Dear colleague,

The first calculation in this letter is **wrong**. It gives an incorrect probability for driving the $1s\to2p_0$ transition of a phosphorus donor in silicon with a terahertz transient, and an incorrect best pulse duration. After it I show you the sum rule that exposes it, the line at fault, the mended derivation and the size of the error for a model donor.

## Premises

Take the Hamiltonian $H_0+V g(t)$, with a time-independent operator $V$ and the envelope

$$g(t)=\exp(-t^2/\tau^2).$$

Thus $V$ is the peak strength, and $\tau$ is the time in which the field falls from its peak to $1/\mathrm e$ of it. The pulse has no carrier oscillation. The system starts in a discrete eigenstate $|i\rangle$ of $H_0$, and we want the probability of finding it afterwards in another one, $|f\rangle$. Write $\omega=(E_f-E_i)/\hbar>0$ and $V_{fi}=\langle f|V|i\rangle$. I assume coherent evolution, without relaxation or dephasing, and work to first order in $V$ in the amplitude.

Expand the state as $\sum_n c_n(t)\,\mathrm e^{-iE_nt/\hbar}|n\rangle$. The Schrödinger equation becomes

$$i\hbar\,\dot c_f=g(t)\sum_n V_{fn}\,\mathrm e^{i(E_f-E_n)t/\hbar}\,c_n .$$

At first order the coefficients on the right keep their initial values, $c_n=\delta_{ni}$. Integration over all times gives

$$c_f(\infty)=\frac{V_{fi}}{i\hbar}\,\tilde g(\omega),\qquad \tilde g(\omega)=\int_{-\infty}^{\infty}g(t)\,\mathrm e^{i\omega t}\,dt. \tag{1}$$

The amplitude is therefore proportional to the Fourier component of the pulse at the transition frequency.

## The wrong attempt

Transform the Gaussian:

$$\tilde g(\omega)=\sqrt\pi\,\tau\,\mathrm e^{-\omega^2\tau^2/4}. \tag{2}$$

Insert this in (1):

$$c_f(\infty)=\frac{\sqrt\pi\,\tau V_{fi}}{i\hbar}\,\mathrm e^{-\omega^2\tau^2/4}. \tag{3}$$

Take the squared modulus, with the subscript w marking the wrong results:

$$P_{\rm w}=\frac{\pi\tau^2|V_{fi}|^2}{\hbar^2}\,\mathrm e^{-\omega^2\tau^2/4}.\qquad\textbf{(wrong)} \tag{4}$$

At fixed peak strength, $d\ln P_{\rm w}/d\tau=2/\tau-\omega^2\tau/2$. Setting this to zero gives the supposed best duration and yield:

$$\tau_{\rm w}=\frac2\omega,\qquad P_{\rm w}(\tau_{\rm w})=\frac{4\pi}{\mathrm e}\left|\frac{V_{fi}}{\hbar\omega}\right|^2.\qquad\textbf{(wrong)} \tag{5}$$

## The symptom

Formula (4) passes three quick checks. It is dimensionless, it vanishes for a very slow pulse, $\tau\to\infty$, and at $\omega=0$ it equals $|V_{fi}\int g\,dt|^2/\hbar^2$, as (1) demands. None of these checks depends on the positive number that multiplies $\omega^2\tau^2$ in the decaying exponential.

Parseval's theorem does depend on it. For a square-integrable envelope it states that $\int|\tilde g|^2d\omega=2\pi\int g^2dt$. Hold $V_{fi}$ and $\tau$ fixed and regard $\omega$ in (1) as a variable running over the whole real axis. The probability $P=|c_f(\infty)|^2$ must then obey

$$\int_{-\infty}^{\infty}P\,d\omega=\frac{2\pi|V_{fi}|^2}{\hbar^2}\int_{-\infty}^{\infty}\mathrm e^{-2t^2/\tau^2}dt=\sqrt2\,\pi^{3/2}\,\frac{\tau|V_{fi}|^2}{\hbar^2}. \tag{6}$$

This condition was obtained without using (2), (3) or (4). Integrating (4) instead gives

$$\int_{-\infty}^{\infty}P_{\rm w}\,d\omega=2\pi^{3/2}\,\frac{\tau|V_{fi}|^2}{\hbar^2},$$

which is too large by $\sqrt2$. Formula (4) credits the pulse with more spectral weight than it has. Since its height at $\omega=0$ is right, the excess must lie in its width.

## The faulty line

First check the transform. Differentiate $\tilde g$ under the integral, use $t\,g=-(\tau^2/2)\,\dot g$, and integrate by parts; the boundary terms vanish with $g$. The result is

$$\frac{d\tilde g}{d\omega}=-\frac{i\tau^2}{2}\int_{-\infty}^{\infty}\dot g\,\mathrm e^{i\omega t}dt=-\frac{\omega\tau^2}{2}\,\tilde g .$$

With $\tilde g(0)=\sqrt\pi\,\tau$, the solution is (2). So (2) and (3) stand.

The fault is the step from (3) to (4). I squared the prefactor and copied the exponential unchanged, whereas squaring doubles the exponent:

$$\left(\mathrm e^{-\omega^2\tau^2/4}\right)^2=\mathrm e^{-\omega^2\tau^2/2}.$$

Formula (4) thus gives the probability the spectral width that belongs to the amplitude.

## The mended derivation

Squaring every factor of (3) gives

$$\boxed{P=\frac{\pi\tau^2|V_{fi}|^2}{\hbar^2}\,\mathrm e^{-\omega^2\tau^2/2}} \tag{7}$$

Because $\int\mathrm e^{-\omega^2\tau^2/2}d\omega=\sqrt{2\pi}/\tau$, this satisfies the sum rule (6).

You can also reach (7) without squaring an exponential in $\omega$. Write $|\tilde g|^2$ as a double integral over $t$ and $t'$, and change to $u=(t+t')/2$ and $s=t-t'$. The Jacobian has unit magnitude and $t^2+t'^2=2u^2+s^2/2$, so

$$|\tilde g|^2=\int_{-\infty}^{\infty}\mathrm e^{-2u^2/\tau^2}du\int_{-\infty}^{\infty}\mathrm e^{-s^2/2\tau^2}\mathrm e^{i\omega s}ds=\sqrt{\frac\pi2}\,\tau\cdot\sqrt{2\pi}\,\tau\,\mathrm e^{-\omega^2\tau^2/2}.$$

The second integral is (2) with $\tau$ replaced by $\sqrt2\,\tau$. Multiplication by $|V_{fi}|^2/\hbar^2$ returns (7).

At fixed peak strength, $d\ln P/d\tau=2/\tau-\omega^2\tau$. This derivative changes sign once, from positive to negative, so the maximum is

$$\tau_*=\frac{\sqrt2}{\omega},\qquad P(\tau_*)=\frac{2\pi}{\mathrm e}\left|\frac{V_{fi}}{\hbar\omega}\right|^2. \tag{8}$$

A shorter pulse loses through its smaller area $\sqrt\pi\,\tau$. A longer one loses because its spectrum narrows about zero frequency, away from $\omega$.

## The size of the error for the donor

I model Si:P as one electron in a single isotropic band, bound by a screened Coulomb potential. The effective mass is an assumed parameter, $m^*$ = 0.3 $m_e$. For the screening I use the static dielectric constant of silicon, $\varepsilon$ = 11.7 (compiled value, Ioffe Institute, 300 K). All numbers below belong to this hydrogenic model.

With $q$ the elementary charge, the Bohr radius and the $1s\to2p_0$ spacing are

$$a=\frac{4\pi\varepsilon_0\varepsilon\hbar^2}{m^*q^2},\qquad \hbar\omega=\frac34\,\frac{\hbar^2}{2m^*a^2}.$$

They come to $a$ = 2.06 nm and $\hbar\omega$ = 22.4 meV, or $\omega/2\pi$ = 5.41 THz.

Let the field inside the crystal be $\mathcal E_0\,g(t)$, directed along $z$ and uniform over the orbit, so that $V=q\mathcal E_0z$. The normalised states are

$$\psi_{1s}=\frac{\mathrm e^{-r/a}}{\sqrt{\pi a^3}},\qquad \psi_{2p_0}=\frac{r\cos\theta\;\mathrm e^{-r/2a}}{\sqrt{32\pi a^5}}.$$

The angular integral of $\cos^2\theta$ is $4\pi/3$, and hence

$$z_{fi}=\frac{4\pi/3}{\sqrt{32}\,\pi a^4}\int_0^\infty r^4\,\mathrm e^{-3r/2a}dr=\frac{128\sqrt2}{243}\,a .$$

This is 1.54 nm. For a peak field of 1 kV/cm, $|V_{fi}|$ = 0.154 meV.

Dividing (4) by (7) gives the error factor

$$\frac{P_{\rm w}}{P}=\mathrm e^{\omega^2\tau^2/4}, \tag{9}$$

which is independent of the field strength and grows with the duration. The first-order probabilities are:

| $\tau$ (fs) | $\omega\tau$ | $P$, mended | $P_{\rm w}$, wrong | $P_{\rm w}/P$ |
|---|---|---|---|---|
| 20 | 0.680 | 5.44 × 10⁻⁵ | 6.11 × 10⁻⁵ | 1.12 |
| 41.6 ($\tau_*$) | 1.41 | 1.09 × 10⁻⁴ | 1.80 × 10⁻⁴ | 1.65 |
| 58.9 ($\tau_{\rm w}$) | 2 | 8.04 × 10⁻⁵ | 2.18 × 10⁻⁴ | 2.72 |
| 100 | 3.40 | 5.34 × 10⁻⁶ | 9.57 × 10⁻⁵ | 17.9 |
| 150 | 5.10 | 8.84 × 10⁻⁹ | 5.84 × 10⁻⁶ | 661 |

Comparison of (5) with (8) shows that the slip makes the best duration too long by $\sqrt2$ and the best yield too high by a factor of 2. If you set your pulse to $\tau_{\rm w}$, the model would give you $1/\mathrm e$ of the promised yield. That is $2/\mathrm e$, or 73.6 percent, of what you could have at $\tau_*$.

The wrong curve peaks at 58.9 fs, where the mended one is already falling from its maximum at 41.6 fs. The two curves are the probabilities (4) and (7) against the duration $\tau$, for the model donor with $\hbar\omega$ = 22.4 meV at a fixed peak field of 1 kV/cm. They merge for $\omega\tau\ll1$, so very short pulses would not reveal the slip.

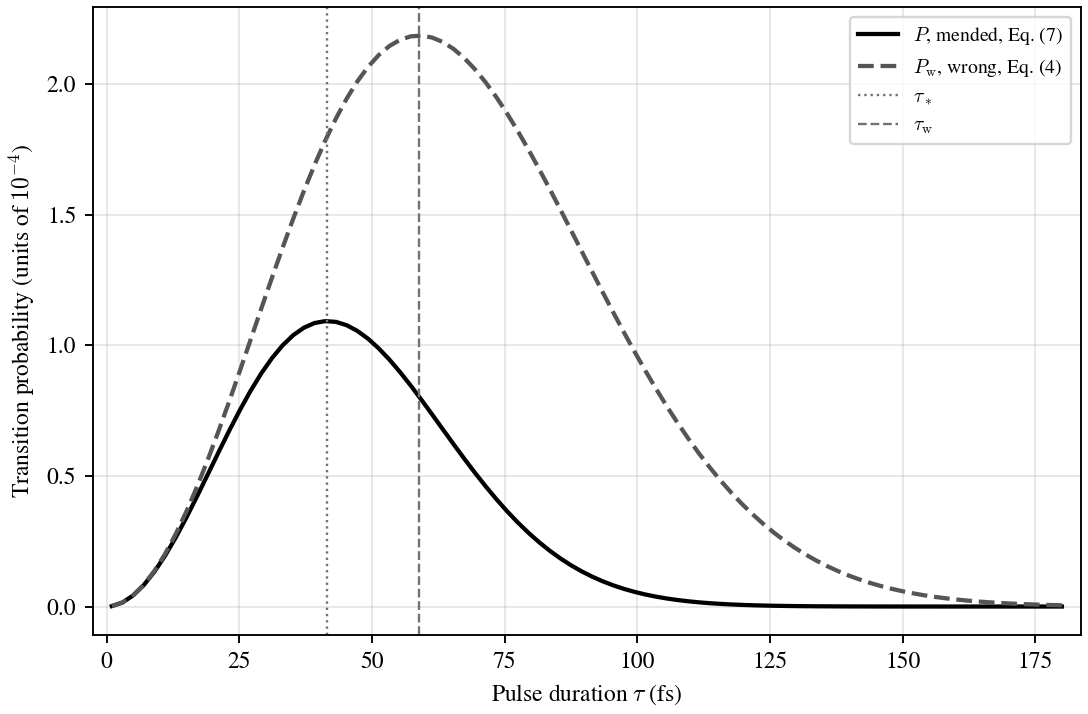

The slip would also enter your analysis of data that follow (7). If you inferred the field from an excitation probability by means of (4), your value would be too low by the factor $\mathrm e^{-\omega^2\tau^2/8}$. At $\tau$ = 100 fs you would report 0.236 kV/cm for an applied 1 kV/cm.

Finally, if $\omega$ is known independently, a scan of the duration at fixed peak field lets you tell the two formulas apart without knowing $V_{fi}$. By (7), a plot of $\ln(P/\tau^2)$ against $\tau^2$ is a straight line of slope $-\omega^2/2$. If you instead used the scan to find $\omega$ and read that slope as $-\omega^2/4$, as (4) prescribes, you would get a transition energy too large by $\sqrt2$: 31.6 meV for levels that lie 22.4 meV apart.